Bode limit of a two-terminal interstage load

Result

A passive two-terminal load contains a shunt capacitance C directly across its terminals. If the magnitude of its impedance keeps the constant value R from zero frequency up to the angular frequency ω_c, then

ω_c ≤ 2/(R C).   (1)

The plain load, a resistor R in parallel with C, has |Z| = R/√(1 + (ωRC)²). This falls to R/√2, the 3 dB point, at ω = 1/(R C). The limit (1) is twice that bandwidth.

For a GaN driver stage with R = 25 Ω and C = 2 pF, the limit is ω_c = 4.00 × 10¹⁰ rad/s, or f_c = ω_c/(2π) = 6.37 GHz. The plain RC load has its 3 dB point at 3.18 GHz.

Two derivations follow. Route A integrates the logarithm of Z around the right half-plane and uses the behaviour of Z at large frequency. Route B splits the admittance into elementary resonators and uses the Cauchy–Schwarz inequality inside the band.

Conventions and common premises

Time dependence is exp(+iωt), and s = σ + iω is the complex frequency. The impedance is Z = V/I, the admittance is Y = 1/Z, and θ is the phase of Z(iω). The notation ∫[a, b] f dω means the integral of f from a to b, and P∫ means its Cauchy principal value. All square roots of positive numbers are positive.

The driver is modelled as a current source g_m V_in. Its output conductance and capacitance, together with the input of the next stage, belong to the load. The voltage gain then has magnitude g_m |Z|, so a flat |Z| means a flat gain.

The load is linear, time-invariant and passive, and its response to a real signal is real. Its admittance is

Y(s) = s C + Y_r(s),   (2)

where Y_r is the admittance of everything in parallel with C. Passivity makes Y_r a positive-real function: it is analytic for Re s > 0, has Re Y_r ≥ 0 there, and is real for real s.

Two consequences are needed.

First, Re Y ≥ σC > 0 for σ > 0. So Y has no zero in the open right half-plane, Z is analytic there, and Re Z > 0. On the imaginary axis this leaves −π/2 ≤ θ ≤ π/2.

Second, for a positive-real function the ratio Y_r(s)/s tends to a number k ≥ 0 as s → +∞ along the real axis. The load therefore has a total high-frequency capacitance

C_t = C + k ≥ C.   (3)

Both routes prove ω_c ≤ 2/(R C_t). Equation (3) then gives (1).

Route A: a contour integral of the logarithm

Step A1. Build a comparison function.

Define

r(s) = √(s² + ω_c²),   q(s) = s + r(s),

with the root that is positive for positive real s. For Re s > 0 the quantity s² + ω_c² never lies on the negative real axis or at zero, so r is analytic there and Re r > 0. On the imaginary axis the limits from the right are

r(iω) = √(ω_c² − ω²) for |ω| < ω_c,
r(iω) = +i √(ω² − ω_c²) for ω > ω_c,
r(iω) = −i √(ω² − ω_c²) for ω < −ω_c.

Inside the band this gives |q|² = ω² + (ω_c² − ω²) = ω_c². Above the band q = i[ω + √(ω² − ω_c²)], whose phase is π/2.

Now set

W(s) = q(s) Z(s)/(R ω_c).

Since q and Z both have positive real part for Re s > 0, ln W = ln q + ln Z − ln(R ω_c) is analytic there, with each phase between −π/2 and π/2. On the axis,

ln|W| = ln(|Z|/R) for |ω| < ω_c,   (4)
arg W = θ + π/2 for ω > ω_c.   (5)

Step A2. Use the large-frequency behaviour.

For |s| → ∞ in the closed right half-plane, q/s → 2 and s Z → 1/C_t. Hence

ln W → Λ, with Λ = ln[2/(R C_t ω_c)].   (6)

Step A3. Integrate around the half-plane.

Take the closed path that runs up the imaginary axis from −iΩ to iΩ and returns clockwise along the semicircle |s| = Ω on the right. The function ln W / r is analytic inside, so its integral vanishes. On the axis ds = i dω. On the semicircle r/s → 1 and ds/s = i dφ, where φ runs from π/2 to −π/2, so that part tends to −iπΛ. Letting Ω → ∞ gives

lim ∫[−Ω, Ω] ln W(iω)/r(iω) dω = πΛ.   (7)

Step A4. Take the real part.

Inside the band r is real, so the real part of the integrand is ln(|Z|/R)/√(ω_c² − ω²). Above the band r is imaginary, and

Re{[ln|W| + i(θ + π/2)]/[i √(ω² − ω_c²)]} = (θ + π/2)/√(ω² − ω_c²).

Because the response is real, negative frequencies contribute the same amounts as positive ones. Equation (7) becomes

(2/π) ∫[0, ω_c] ln(|Z|/R)/√(ω_c² − ω²) dω
+ (2/π) ∫[ω_c, ∞] (π/2 + θ)/√(ω² − ω_c²) dω
= ln[2/(R C_t ω_c)].   (8)

Step A5. Apply the flat-band condition.

With |Z| = R in the band, the first integral is zero. The second has a non-negative integrand, because θ ≥ −π/2. The right side is therefore non-negative, so 2/(R C_t ω_c) ≥ 1, which is

ω_c ≤ 2/(R C_t) ≤ 2/(R C).

This completes Route A. Equality in the first step requires θ = −π/2 at almost every frequency above the band: the load must be purely capacitive in phase there. Equality in the second requires C_t = C.

Reading equation (8) as a budget

Equation (8) holds for any positive reference resistance R and any ω_c, even when |Z| is not flat. Take the plain RC load with ω_c set to 1/(R C). The right side is ln 2 = 0.693. The in-band term is −0.188, because |Z| lies below R, and the out-of-band term is 0.881. Their sum is 0.693.

Route B: resonators and an in-band inequality

Step B1. Split the admittance.

Every positive-real function has the Herglotz representation, which for Y reads

Y(s) = C_t s + ∫[0, ∞] s/(s² + x²) dm(x),   (9)

where m is a non-negative measure. Each term s/(s² + x²) is the admittance of a series LC branch with resonance at ω = x, up to a positive factor. A resistive admittance appears as a continuous distribution of such branches.

Write Y(iω) = G(ω) + iB(ω). In the band Y is taken to be continuous up to the imaginary axis, with |Y| = 1/R. Stieltjes inversion then gives dm(x) = (2/π) G(x) dx for 0 ≤ x < ω_c. The factor can be verified with a constant G at all frequencies, for which (2/π) G ∫[0, ∞] s/(s² + x²) dx = G.

Setting s = iω in (9) gives, for 0 < ω < ω_c,

B(ω) = C_t ω + (2/π) P∫[0, ω_c] G(x) ω/(x² − ω²) dx + D(ω),   (10)

where D(ω) = ω ∫[ω_c, ∞] dm(x)/(x² − ω²). This is the susceptance of all branches that resonate at or above the band edge. Since x > ω in it, D ≥ 0.

Step B2. Choose a weighted sum over the band.

Consider

J = ∫[0, ω_c] {G(ω) + ω B(ω)/√(ω_c² − ω²)} dω.   (11)

The plan is to bound J from above by the known |Y| and from below by the capacitance.

Step B3. Bound J from above.

For each ω the Cauchy–Schwarz inequality gives

G √(ω_c² − ω²) + B ω ≤ √(G² + B²) · √(ω_c² − ω² + ω²) = ω_c/R.   (12)

Dividing by √(ω_c² − ω²) and integrating, with ∫[0, ω_c] dω/√(ω_c² − ω²) = π/2, yields

J ≤ π ω_c/(2R).   (13)

Step B4. Bound J from below.

Insert (10) into (11). There are four contributions.

The capacitance gives C_t ∫[0, ω_c] ω²/√(ω_c² − ω²) dω = π ω_c² C_t/4.

The term G in (11) gives ∫[0, ω_c] G dω.

The in-band resonators give (2/π) ∫[0, ω_c] G(x) K(x) dx, with

K(x) = P∫[0, ω_c] ω²/[(x² − ω²) √(ω_c² − ω²)] dω.   (14)

The order of integration may be exchanged here. G is bounded, so its third power is integrable over the band, and ω/√(ω_c² − ω²) has an integrable power 3/2. These exponents satisfy 1/3 + 2/3 = 1, as the exchange theorem for Hilbert transforms requires.

The resonators at and above the edge give ∫[0, ω_c] ω D/√(ω_c² − ω²) dω ≥ 0.

Step B5. Evaluate K.

Write ω² = x² − (x² − ω²) in the numerator of (14). Then

K(x) = x² P∫[0, ω_c] dω/[(x² − ω²) √(ω_c² − ω²)] − π/2.

In the remaining integral put ω = ω_c t/√(1 + t²). Then dω/√(ω_c² − ω²) = dt/(1 + t²), and the integral becomes

[1/(ω_c² − x²)] P∫[0, ∞] dt/(a² − t²), with a = x/√(ω_c² − x²).

An antiderivative of 1/(a² − t²) is (1/(2a)) ln|(a + t)/(a − t)|. It vanishes at t = 0 and as t → ∞. When the points a − ε and a + ε bound the excluded interval, its values there differ by (1/(2a)) ln[(2a − ε)/(2a + ε)], which tends to zero. The principal value is zero, and

K(x) = −π/2 for 0 < x < ω_c.   (15)

So the in-band resonators contribute −∫[0, ω_c] G dx, which cancels the term G in (11). The weight in J was chosen for this purpose: it makes everything that resonates inside the band drop out. What remains is

J = π ω_c² C_t/4 + ∫[0, ω_c] ω D/√(ω_c² − ω²) dω ≥ π ω_c² C_t/4.   (16)

Step B6. Combine the bounds.

From (13) and (16),

π ω_c² C_t/4 ≤ π ω_c/(2R),

and division by π ω_c/4 gives ω_c C_t ≤ 2/R, so again

ω_c ≤ 2/(R C_t) ≤ 2/(R C).

This completes Route B. Equality in the first step requires equality in (12). The vector (G, B) must then be parallel to (√(ω_c² − ω²), ω), which fixes the limiting admittance in the band:

Y(iω) = [√(ω_c² − ω²) + iω]/(R ω_c).   (17)

A load that reaches the limit

Equation (17) is the band value of Y(s) = q(s)/(R ω_c). An infinite ladder realises it. The ladder starts with a shunt capacitor C, continues with a series inductor L, and repeats these two elements without end. Removing the first pair leaves the same ladder, so

Z = 1/[s C + 1/(s L + Z)],   or   C Z² + s L C Z − L = 0.   (18)

The product of the two roots is −L/C, so when one has a positive real part the other has a negative one. The passive root for Re s > 0 is

Z(s) = (L/2)[√(s² + 4/(L C)) − s] = (2/C)/[s + √(s² + 4/(L C))].   (19)

With ω_c = 2/√(L C), the denominator s + √(s² + ω_c²) has magnitude ω_c for |ω| < ω_c. Hence |Z| = 2/(C ω_c) = √(L/C) throughout the band. Choosing L = R² C makes this equal to R, and ω_c becomes 2/(R C). The bound (1) is therefore sharp. For the driver stage L = 1.25 nH.

A finite lumped network cannot keep |Z| strictly constant over a band. Its Z(s) is a rational function, and so is Z(s) Z(−s), which equals |Z|² on the imaginary axis. If this were R² on an interval, it would be R² everywhere. But Z → 0 as s → ∞ because of the shunt capacitance, which is a contradiction.

Finite networks are still covered when "|Z| = R" is relaxed to "|Z| ≥ R in the band". In Route A the first integral in (8) is then non-negative. In Route B, |Y| ≤ 1/R leaves the bound (13) unchanged. Both routes again give (1).

As an example, stop the ladder after its first inductor and end it with the resistor R. The load is then C in parallel with the series pair R and L = R² C. With u = ωRC,

|Z|² = R² (1 + u²)/[(1 − u²)² + u²].   (20)

The condition |Z| ≥ R reduces to u⁴ ≤ 2u², so it holds up to u = √2, or 4.50 GHz for the driver stage. With this edge as ω_c, the right side of (8) is ln √2 = 0.347. The excess of |Z| over R inside the band takes 0.174 of it, and the departure of the phase from −π/2 above the band takes 0.173.

How far up in frequency does each load keep |Z| from falling below R? The plot shows |Z| against f = ω/(2π) for the plain RC load, the one-section load and the infinite ladder, all with R = 25 Ω and C = 2 pF. The plain load falls from the start, the one-section load rises above R and drops back through it at 4.50 GHz, and the ladder stays at R up to the limit f_c = 6.37 GHz.

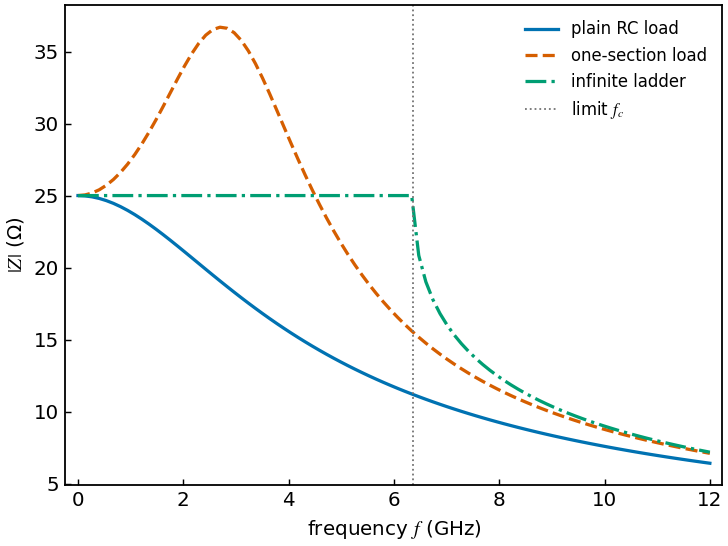

Values of |Z| for the driver stage at half the limiting frequency, 3.18 GHz:
- plain RC load: 17.7 Ω
- one-section load: 35.4 Ω
- infinite ladder: 25 Ω

Values of |Z| at the limiting frequency, 6.37 GHz:
- plain RC load: 11.2 Ω
- one-section load: 15.5 Ω
- infinite ladder: 25 Ω

What each route assumes

Both routes assume:
- The load is linear, time-invariant and passive, and has a real response.
- C lies directly across the two terminals at which the current enters and the voltage is taken. This is the content of (2).
- The flat band begins at zero frequency.

Route A assumes in addition:
- s Z(s) → 1/C_t as |s| → ∞ throughout the closed right half-plane, not merely along the real axis. Step A2 needs this on the whole semicircle.
- ln Z is continuous up to the imaginary axis, apart from finitely many points where it may grow logarithmically. Small indentations around such points then contribute nothing.
- The phase obeys θ ≥ −π/2 above the band. This is where passivity outside the band enters.

Route B assumes in addition:
- The Herglotz representation (9), which follows from positive-realness alone.
- Y is continuous up to the imaginary axis for 0 ≤ ω < ω_c.
- The measure m is non-negative at and above the band edge. This is where passivity outside the band enters.

The difference shows in a load made of C in parallel with an open-ended lossless line of characteristic admittance Y_0 and delay T. There Y_r = Y_0 tanh(sT), which has poles at s = ±i(n + 1/2)π/T for n = 0, 1, 2, and so on. At each pole Z = 0, so s Z does not tend to 1/C_t along the imaginary axis, and the semicircle premise of Route A fails. Route B applies to this load in the form |Z| ≥ R, for any band that ends below the first pole and on which that inequality holds.

The routes also deliver different by-products. Route A gives the equality (8), which shows how much of the limit a given load spends inside the band and how much above it. Route B gives the admittance (17) that a load must have in the band to reach the limit.

For the gain, both lead to the same statement: with g_m as the transconductance of the driver, the product of flat voltage gain and bandwidth obeys g_m R ω_c ≤ 2 g_m/C.